Hamilton's R-factor ratio test

1. Statement

A least-squares model fits at least as well with a parameter free as with that parameter fixed. Hamilton's test decides whether the difference between the two weighted R factors is larger than random errors account for.

Premises

(a) Linear model. The n data form a column y = Ax* + ε. Here x* holds the true values of the p parameters, ε holds the errors, and A is a fixed n × p matrix of rank p < n. For structure factors expanded to first order about fixed reference values, A is the matrix of derivatives, and the premise is placed on that linear form. The number of degrees of freedom is ν = n − p.

(b) Gaussian errors. The errors are jointly Gaussian, with mean zero and covariance matrix σ²W⁻¹. The weight matrix W is known, symmetric and positive definite. The common factor σ² need not be known.

(c) Linear constraints. The hypothesis under test is Cx* = d, where C is a b × p matrix of rank b, with 1 ≤ b ≤ p. Both C and d are chosen independently of the errors.

Definitions

Both refinements minimise the same sum,

G(x) = (y − Ax)ᵀW(y − Ax).

The free refinement varies all p parameters and reaches the minimum G_f. The constrained refinement keeps Cx = d and reaches G_c ≥ G_f. The weighted R factor of either is wR = [G/(yᵀWy)]^(1/2), with G taken at its minimum. For uncorrelated data with weights wᵢ this reads wR = [Σwᵢ(yᵢ − yᵢ,calc)²/Σwᵢyᵢ²]^(1/2). The denominator is common to the two refinements, so the ratio is

ℛ = wR(constrained)/wR(free) = (G_c/G_f)^(1/2).  (1)

The chi-squared density with m degrees of freedom and the F density with b and ν degrees of freedom are, for positive arguments,

g_m(u) = u^(m/2 − 1) exp(−u/2)/[2^(m/2) Γ(m/2)],  (2)

ψ(F) = (b/ν)^(b/2) F^(b/2 − 1) (1 + bF/ν)^(−(b + ν)/2)/B(b/2, ν/2),  (3)

where B(b/2, ν/2) = Γ(b/2)Γ(ν/2)/Γ((b + ν)/2) is the beta function. Percentage points refer to the upper tail: χ²(b, α) is the value exceeded with probability α under g_b, and F(b, ν, α) is the value exceeded with probability α under ψ.

Result

If the hypothesis is true, the quantity ν(ℛ² − 1)/b has the density ψ, whatever the values of x* and σ. The ratio ℛ therefore exceeds the critical value

ℛ(b, ν, α) = [1 + b F(b, ν, α)/ν]^(1/2),  ν = n − p,  (4)

with probability α. An observed ratio above this value is significant at level α, and the constraints are rejected at that level. The level is the probability of rejecting constraints that are true.

For large ν at fixed b and α, with the abbreviation ξ = χ²(b, α),

ℛ(b, ν, α) ≈ 1 + ξ/(2ν).  (5)

Carried one order further, the expansion is

ℛ(b, ν, α) = 1 + ξ/(2ν) + ξ(ξ − 2b + 4)/(8ν²) + O(ν⁻³).  (6)

Two special cases have simple forms. For a single constraint that fixes one parameter,

ℛ² = 1 + t²/ν,  (7)

where t is the distance of the freely refined parameter from the fixed value, divided by its estimated standard uncertainty. For two constraints,

ℛ(2, ν, α) = α^(−1/ν).  (8)

Critical values

At α = 0.05 the chi-squared points are ξ = 3.841 for b = 1 and ξ = 7.815 for b = 3. Equations (4) to (6) then give the following values.

b    ν    F(b, ν, α)    Eq. (4)    Eq. (5)    Eq. (6)
1    10    4.965    1.22330    1.19207    1.22012
1    100    3.936    1.01949    1.01921    1.01949
1    1000    3.851    1.00192    1.00192    1.00192
3    10    3.708    1.45344    1.39074    1.44754
3    100    2.696    1.03965    1.03907    1.03964
3    1000    2.614    1.00391    1.00391    1.00391

To be significant at this level, the release of one parameter must lower wR by more than 18.3 percent of its constrained value when ν = 10, and by more than 0.19 percent when ν = 1000.

The critical ratio falls steeply at first and then approaches 1, as the plot of (4) against ν shows for b = 1 and b = 3 at α = 0.05. The large-ν forms (5) and (6), drawn with it, lie below the exact curves, so at small ν they reject true constraints too often. The second-order term in (6) closes most of the gap left by (5).

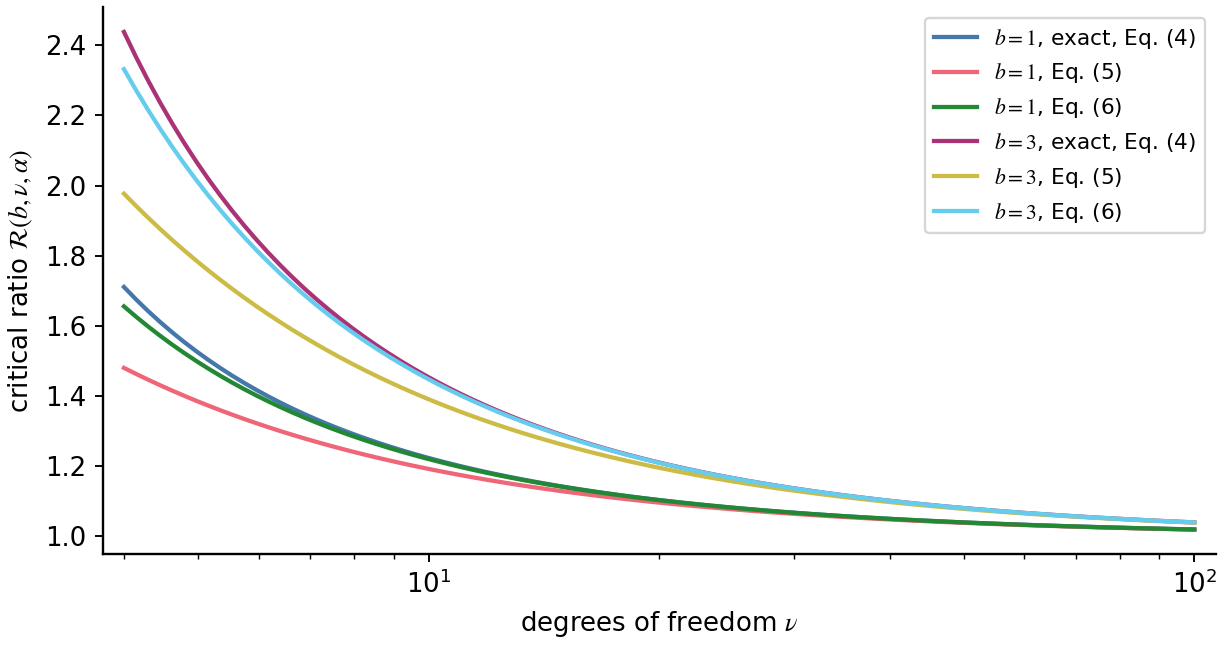

2. First derivation: normal equations and Laplace transform

This route solves both least-squares problems, writes G_f and G_c − G_f as quadratic forms in the errors, and finds their joint distribution from its Laplace transform.

Reduction to unit weights

Since W is positive definite, it can be factorised as W = LᵀL with L invertible. Replacing y, A and ε by Ly, LA and Lε leaves G unchanged and turns the weight matrix into the unit matrix I. In this section the symbols denote the transformed quantities. By premise (b) the errors are then ε = σe, where the n components of e are independent Gaussian variables of mean zero and variance one.

The two minima

The normal matrix N = AᵀA is positive definite because A has rank p. The free minimum lies at the solution of the normal equations,

x̂ = N⁻¹Aᵀy.

These equations say that Aᵀ(y − Ax̂) = 0. When y − Ax is written as (y − Ax̂) − A(x − x̂) and squared, the cross term therefore vanishes, and

G(x) = G_f + (x − x̂)ᵀN(x − x̂).

To impose the constraints, add 2λᵀ(Cx − d), where λ is a column of b Lagrange multipliers. The sum is stationary when N(x − x̂) + Cᵀλ = 0, that is, when x = x̂ − N⁻¹Cᵀλ. Substitution into Cx = d gives

Kλ = Cx̂ − d,  K = CN⁻¹Cᵀ.

The b × b matrix K is positive definite because C has rank b, so λ is determined. As G is convex, this stationary point is the constrained minimum. It lies above the free minimum by λᵀKλ, or

ΔG = G_c − G_f = (Cx̂ − d)ᵀK⁻¹(Cx̂ − d).  (9)

Quadratic forms in the errors

Insert y = Ax* + σe. The estimate becomes x̂ = x* + σN⁻¹Aᵀe, and the residual of the free fit becomes

y − Ax̂ = σQe,  Q = I − AN⁻¹Aᵀ.

If the hypothesis Cx* = d is true, the true parameters also drop out of the misfit of the constraints:

Cx̂ − d = σDe,  D = CN⁻¹Aᵀ.

Define P = DᵀK⁻¹D. Both P and Q are symmetric. From AᵀA = N follow Q² = Q, QA = 0 and DDᵀ = K. The last relation gives P² = P. The matrix Dᵀ begins with the factor A, so QDᵀ = 0 and hence QP = PQ = 0. Cyclic permutation under the trace gives

tr P = tr(K⁻¹K) = b,  tr Q = n − tr(N⁻¹N) = ν.

A symmetric matrix equal to its own square has the eigenvalues 0 and 1, and its trace counts the ones. Thus P has b unit eigenvalues and Q has ν. The two sums of interest, measured in units of σ², are

u = ΔG/σ² = eᵀPe,  v = G_f/σ² = eᵀQe.

Joint distribution

Let angle brackets denote the mean over the errors. For s₁, s₂ ≥ 0 the joint Laplace transform of u and v is a Gaussian integral over the n components of e:

⟨exp(−s₁u − s₂v)⟩ = (2π)^(−n/2) ∫ exp[−eᵀ(I + 2s₁P + 2s₂Q)e/2] dⁿe = [det(I + 2s₁P + 2s₂Q)]^(−1/2).

Because PQ = 0, the matrix in the determinant is the product (I + 2s₁P)(I + 2s₂Q). The first factor has b eigenvalues 1 + 2s₁, the second has ν eigenvalues 1 + 2s₂, and their remaining eigenvalues are 1. Hence

⟨exp(−s₁u − s₂v)⟩ = (1 + 2s₁)^(−b/2) (1 + 2s₂)^(−ν/2).  (10)

By Euler's integral for the gamma function, the Laplace transform of the density (2) with the variable s₁ is (1 + 2s₁)^(−m/2). The right side of (10) is thus the transform of g_b(u)g_ν(v). By the uniqueness theorem for Laplace transforms, u and v are independent chi-squared variables with b and ν degrees of freedom.

The ratio

With probability one v is positive, and by (1) the quotient z = u/v equals ℛ² − 1. The unknown σ has cancelled. At fixed v put u = zv, so that du = v dz, and integrate over v. The integrand contains v through the factor v^((b + ν)/2 − 1) exp[−(1 + z)v/2], whose integral is Γ((b + ν)/2)[2/(1 + z)]^((b + ν)/2). The density of z is therefore

∫₀^∞ v g_b(zv) g_ν(v) dv = z^(b/2 − 1) (1 + z)^(−(b + ν)/2)/B(b/2, ν/2).  (11)

The change of scale z = bF/ν turns (11) into (3). Since ℛ = (1 + bF/ν)^(1/2) increases with F, the event F > F(b, ν, α) is the same as the event ℛ > ℛ(b, ν, α). This proves (4).

Large ν

Differentiating (10) with respect to s₂ at s₁ = s₂ = 0 gives ⟨v⟩ = ν and ⟨v²⟩ = ν(ν + 2). So v/ν has mean 1 and variance 2/ν, and by Chebyshev's inequality it tends to 1 in probability. By Slutsky's theorem bF = u/(v/ν) then tends in distribution to u. The distribution function of u is continuous and strictly increasing, so the percentage points converge as well: bF(b, ν, α) → ξ. Expanding the square root in (4) to first order in 1/ν gives (5).

One fixed parameter

Since ⟨G_f⟩ = νσ², the quantity s² = G_f/ν estimates σ² without bias. The covariance matrix of x̂ is σ²N⁻¹, so the estimated standard uncertainty of the parameter x̂ⱼ is s[(N⁻¹)ⱼⱼ]^(1/2). For the single constraint xⱼ = d, equation (9) reduces to ΔG = (x̂ⱼ − d)²/(N⁻¹)ⱼⱼ = s²t². Division by G_f = νs² gives (7).

3. Second derivation: an angle in data space

This route uses neither the parameter estimates nor the distributions of the two sums. It identifies ℛ with the secant of an angle and finds the distribution of that angle from a volume element.

The two fits as perpendiculars

Regard the original data y as a point in an n-dimensional space in which the scalar product of two columns y and y′ is yᵀWy′. Then G(x) is the squared distance between y and the model point Ax. The points of the free model fill a subspace of dimension p. Different x give different points Ax, so the points of the constrained model fill a flat of dimension p − b within that subspace. Each refinement finds the point of its set nearest to y, and its residual is the perpendicular from y to that set.

If the hypothesis is true, the point Ax* lies in both sets. Move the origin there. Both sets are now subspaces, and the data point is ε. The whole space splits into three mutually orthogonal parts:

E₀, of dimension p − b, contains the displacements open to the constrained model;

E₁, of dimension b, contains the displacements of the free model that are orthogonal to E₀;

E₂, of dimension ν, contains the directions orthogonal to the free model.

Write ε = ε₀ + ε₁ + ε₂ accordingly. The constrained fit absorbs ε₀ and leaves the residual ε₁ + ε₂. The free fit absorbs ε₀ + ε₁ and leaves ε₂. With the lengths r₁ = |ε₁| and r₂ = |ε₂|, the theorem of Pythagoras gives

G_c = r₁² + r₂²,  G_f = r₂².

The constrained residual is the hypotenuse of a right triangle, and the free residual is one of its legs. If θ is the angle between them, with 0 ≤ θ ≤ π/2, then

ℛ = 1/cos θ.  (12)

A large ratio means that the constrained residual points close to E₁, the set of directions that the constraints close to the model.

Distribution of the angle

By premise (b) the density of the errors is proportional to exp[−εᵀWε/(2σ²)]. In coordinates that are orthonormal for the chosen scalar product it is a function of the length of ε, which we write ρ(|ε|²). The form of ρ plays no part in what follows.

Choose the coordinate axes within E₀, E₁ and E₂, and put r² = r₁² + r₂². Integration of ρ(|ε₀|² + r²) over ε₀ leaves a density ρ₁(r²) for the other b + ν coordinates. If b = p there is nothing to integrate, and ρ₁ = ρ.

In E₁ the shell between the radii r₁ and r₁ + dr₁ has a volume proportional to r₁^(b − 1) dr₁. For b = 1 the shell consists of two intervals, and the same expression holds. In E₂ the shell volume is proportional to r₂^(ν − 1) dr₂. The probability of finding the two lengths in these ranges is thus a constant times

ρ₁(r₁² + r₂²) r₁^(b − 1) r₂^(ν − 1) dr₁ dr₂.

Now set r₁ = r sin θ and r₂ = r cos θ, for which dr₁ dr₂ = r dr dθ. The probability separates into a radial and an angular factor:

[ρ₁(r²) r^(b + ν − 1) dr] × [(sin θ)^(b − 1) (cos θ)^(ν − 1) dθ].

Integration over r contributes a constant, which normalisation fixes. The substitution ω = cos²θ turns the integral of the angular factor from 0 to π/2 into half of Euler's beta integral, B(b/2, ν/2)/2. The density of the angle is therefore

Θ(θ) = 2 (sin θ)^(b − 1) (cos θ)^(ν − 1)/B(b/2, ν/2).  (13)

By (12), the probability that the ratio exceeds a given value ℛ₀ ≥ 1 is the integral of Θ from arccos(1/ℛ₀) to π/2. In terms of ω,

Prob(ℛ > ℛ₀) = [1/B(b/2, ν/2)] ∫ ω^(ν/2 − 1) (1 − ω)^(b/2 − 1) dω,  (14)

with ω running from 0 to 1/ℛ₀². This is the regularised incomplete beta function. For b = 2 the integrand is a pure power and B(1, ν/2) = 2/ν, so the probability is ℛ₀^(−ν). Setting it equal to α gives (8).

The critical value

Define a variable F by tan²θ = bF/ν. It increases from 0 to infinity as θ runs from 0 to π/2. The definition implies

cos²θ = 1/(1 + bF/ν),  2 tan θ dθ/cos²θ = (b/ν) dF.

The numerator of (13), multiplied by dθ, can be regrouped as

(tan θ)^(b − 2) (cos θ)^(b + ν) × 2 tan θ dθ/cos²θ = (bF/ν)^(b/2 − 1) (1 + bF/ν)^(−(b + ν)/2) (b/ν) dF.

Hence Θ(θ) dθ = ψ(F) dF. The angle exceeded with probability α thus has tan²θ = bF(b, ν, α)/ν. Since 1/cos²θ = 1 + tan²θ, equation (12) gives (4).

Large ν

Use the variable τ = ν tan²θ = ν(ℛ² − 1). By the same regrouping, its density is g_b(τ) multiplied by two factors, each of which can be expanded in 1/ν. Stirling's series gives for the first

Γ((b + ν)/2)/[Γ(ν/2)(ν/2)^(b/2)] = 1 + b(b − 2)/(4ν) + O(ν⁻²),

and the series of the logarithm gives for the second

exp(τ/2)(1 + τ/ν)^(−(b + ν)/2) = 1 + (τ² − 2bτ)/(4ν) + O(ν⁻²).

The remainder is uniform on any bounded interval of τ, so the product may be integrated term by term from 0 to a finite limit. Differentiation of (2) shows that

d/dτ [τ(τ − b + 2) g_b(τ)] = −[τ² − 2bτ + b(b − 2)] g_b(τ)/2,

and the bracket on the left vanishes at τ = 0. The probability that τ lies below a value τ₀ is therefore

∫₀^τ₀ g_b(τ) dτ − τ₀(τ₀ − b + 2) g_b(τ₀)/(2ν) + O(ν⁻²).

At the critical value this equals 1 − α. The integral alone takes that value at τ₀ = ξ, and a small shift of τ₀ changes it by g_b(ξ) times the shift. The shift must cancel the second term, so

τ₀ = ξ + ξ(ξ − b + 2)/(2ν) + O(ν⁻²).

Insert this into ℛ = (1 + τ₀/ν)^(1/2) = 1 + τ₀/(2ν) − τ₀²/(8ν²) + O(ν⁻³). The coefficient of 1/ν is ξ/2, and that of 1/ν² is ξ(ξ − b + 2)/4 − ξ²/8 = ξ(ξ − 2b + 4)/8. This proves (6), and with it (5).

4. What each route assumes

Shared premises

Both routes need the model and the constraints to be linear. In the first, linearity makes G a quadratic function of x and makes P and Q constant matrices. In the second, it makes the two model sets flat, so that the residuals form a right triangle. The rank conditions fix the traces in one route and the dimensions in the other. Thus b counts independent constraints, and p counts the parameters of the free model.

Both routes need the hypothesis to be true, since this removes x* from (9) and places Ax* in the constrained flat. Both need C and d to be chosen independently of the errors, since P and E₁ are held fixed while the errors are averaged. Both need the two R factors to be formed from the same data, with the weights used in the minimisation, since (1) rests on that.

The first route

The first route uses the Gaussian form of the density, in the integral that leads to (10). In return it gives the distributions of G_f and ΔG separately, together with their independence. It thereby supplies the estimate s² of σ². If σ is known, it also supplies a direct test, in which ΔG/σ² is compared with χ²(b, α).

The second route

The second route uses less than premise (b): the density of the errors has to be a function of εᵀWε. Equations (4) to (8) therefore hold as well for errors distributed uniformly inside an ellipsoid on which εᵀWε is constant. They also hold for Gaussian errors whose common σ varies at random from one data set to the next. This route gives no distribution for G_f or ΔG separately, because those depend on ρ.

The weights

A factor common to all weights cancels from ℛ, but the relative weights matter in both routes. Suppose that the errors are Gaussian, with a variance along E₁ that is η times their variance along E₀ and E₂. Dividing the E₁ coordinates by √η restores the symmetry and divides tan²θ by η. A true hypothesis is then rejected with a probability equal to the integral of ψ from F(b, ν, α)/η to infinity. For b = 1, ν = 10, η = 2 and a nominal level of 0.05, that probability is 0.146.

5. Example: a third-order anharmonic term in the fluorite structure

The model

Consider neutron diffraction from a model crystal with the fluorite structure and the lattice constant of CaF₂, a = 5.466 Å (compiled value, listed by Råsander 2015). The cations M lie at (0, 0, 0) and the anions X at ±(1/4, 1/4, 1/4), each repeated by face centring. The scattering lengths are assumed to be f_M = 5 fm and f_X = 6 fm. The reference mean-square displacements along a cube axis are assumed to be U_M = 0.01 Å² and U_X = 0.02 Å².

Let q = q₀(h, k, l) be the scattering vector, with q₀ = 2π/a, and put H = h² + k² + l². An atom with the displacement δ from its site contributes the phase factor of the site times the thermal average of exp(iq·δ). We keep the cumulants of δ up to third order.

The cation site is a centre of inversion, so its third moments vanish. The anion site has tetrahedral symmetry. Each of its twofold axes reverses two components of δ, and the one third moment that survives all three axes is κ = ⟨δ₁δ₂δ₃⟩, where the brackets now denote the thermal average. The two anion sites are related by inversion and have opposite signs of this moment. We define κ at (1/4, 1/4, 1/4).

The product δ₁δ₂δ₃ occurs six times in (q·δ)³, so the third-order term i³⟨(q·δ)³⟩/6 equals −iκq₀³hkl. To first order in κ the average for this anion is

exp(−U_X q₀²H/2)(1 − iκq₀³hkl).

Its site has the phase φ = π(h + k + l)/2, and the other anion contributes the complex conjugate. For indices that are all even or all odd, face centring multiplies each contribution by 4, and the structure factor is

F_hkl = Z_M + Z_X (cos φ + κq₀³hkl sin φ),  (15)

with Z_M = 4f_M exp(−U_M q₀²H/2) and Z_X = 8f_X exp(−U_X q₀²H/2). For even indices sin φ = 0 and κ drops out. For odd indices cos φ = 0, and the anions contribute through κ alone.

Multiply (15) by a scale factor x₁ and expand to first order about unit scale, the reference displacements and κ = 0. This gives

F_hkl = x₁(Z_M + Z_X cos φ) − x₂HZ_M − x₃HZ_X cos φ + x₄Z_X hkl sin φ.  (16)

Here Z_M and Z_X take their reference values, x₂ = q₀²ΔU_M/2 and x₃ = q₀²ΔU_X/2 measure the changes of the mean-square displacements, and x₄ = q₀³κ. The linear form (16) is taken as the model, with p = 4. The harmonic hypothesis is the single constraint x₄ = 0.

Data and fits

The table lists 14 made-up readings of the signed structure factor. Their errors are taken as independent and Gaussian, and each reading has the weight 1/σ₀², with σ₀ = 0.3 fm. Thus ν = 10 and b = 1. All entries are in fm.

hkl    Reading    Fit with κ = 0    Free fit
111    19.4    19.56    19.54
222    -22.2    -22.45    -22.43
400    57.0    56.75    56.74
333    17.2    16.71    16.93
511    16.4    16.71    16.68
622    -12.2    -11.89    -11.88
444    39.7    40.03    40.04
555    11.8    12.20    11.68
751    12.1    12.20    12.37
844    24.4    24.18    24.20
755    11.0    10.43    10.99
771    10.6    10.43    10.29
933    9.9    10.43    10.19
666    -1.5    -1.74    -1.72

The reflections 755, 771 and 933 have the same H, so the harmonic model gives them one common value. The term in x₄ separates them, because they differ in hkl sin φ.

The constrained fit has G_c = 17.80 and wR = 1.450 percent. The free fit has G_f = 9.579 and wR = 1.063 percent. The ratio is ℛ = 1.363.

In the terms of the first route, the free fit gives κ = 1.58 × 10⁻⁴ Å³ with an estimated standard uncertainty of 5.4 × 10⁻⁵ Å³. Hence t = 2.93, and (7) returns the same ratio. In the terms of the second route, the two residuals enclose an angle of 42.8 degrees. By (14), a harmonic crystal would give a larger angle, and so a larger ratio, with probability 0.015.

Decision

At α = 0.05 the critical value (4) is 1.223. The observed ratio exceeds it, and the harmonic hypothesis is rejected. At α = 0.01 the critical value is 1.416, and the hypothesis is not rejected.

At this stricter level the large-ν form (5) gives 1.332, which lies below the observed ratio and would reverse the decision. By (14), that threshold belongs at ν = 10 to a level of 0.019 instead of 0.01. For this model and these readings, the third-order term is significant at the level 0.05 and is not significant at the level 0.01.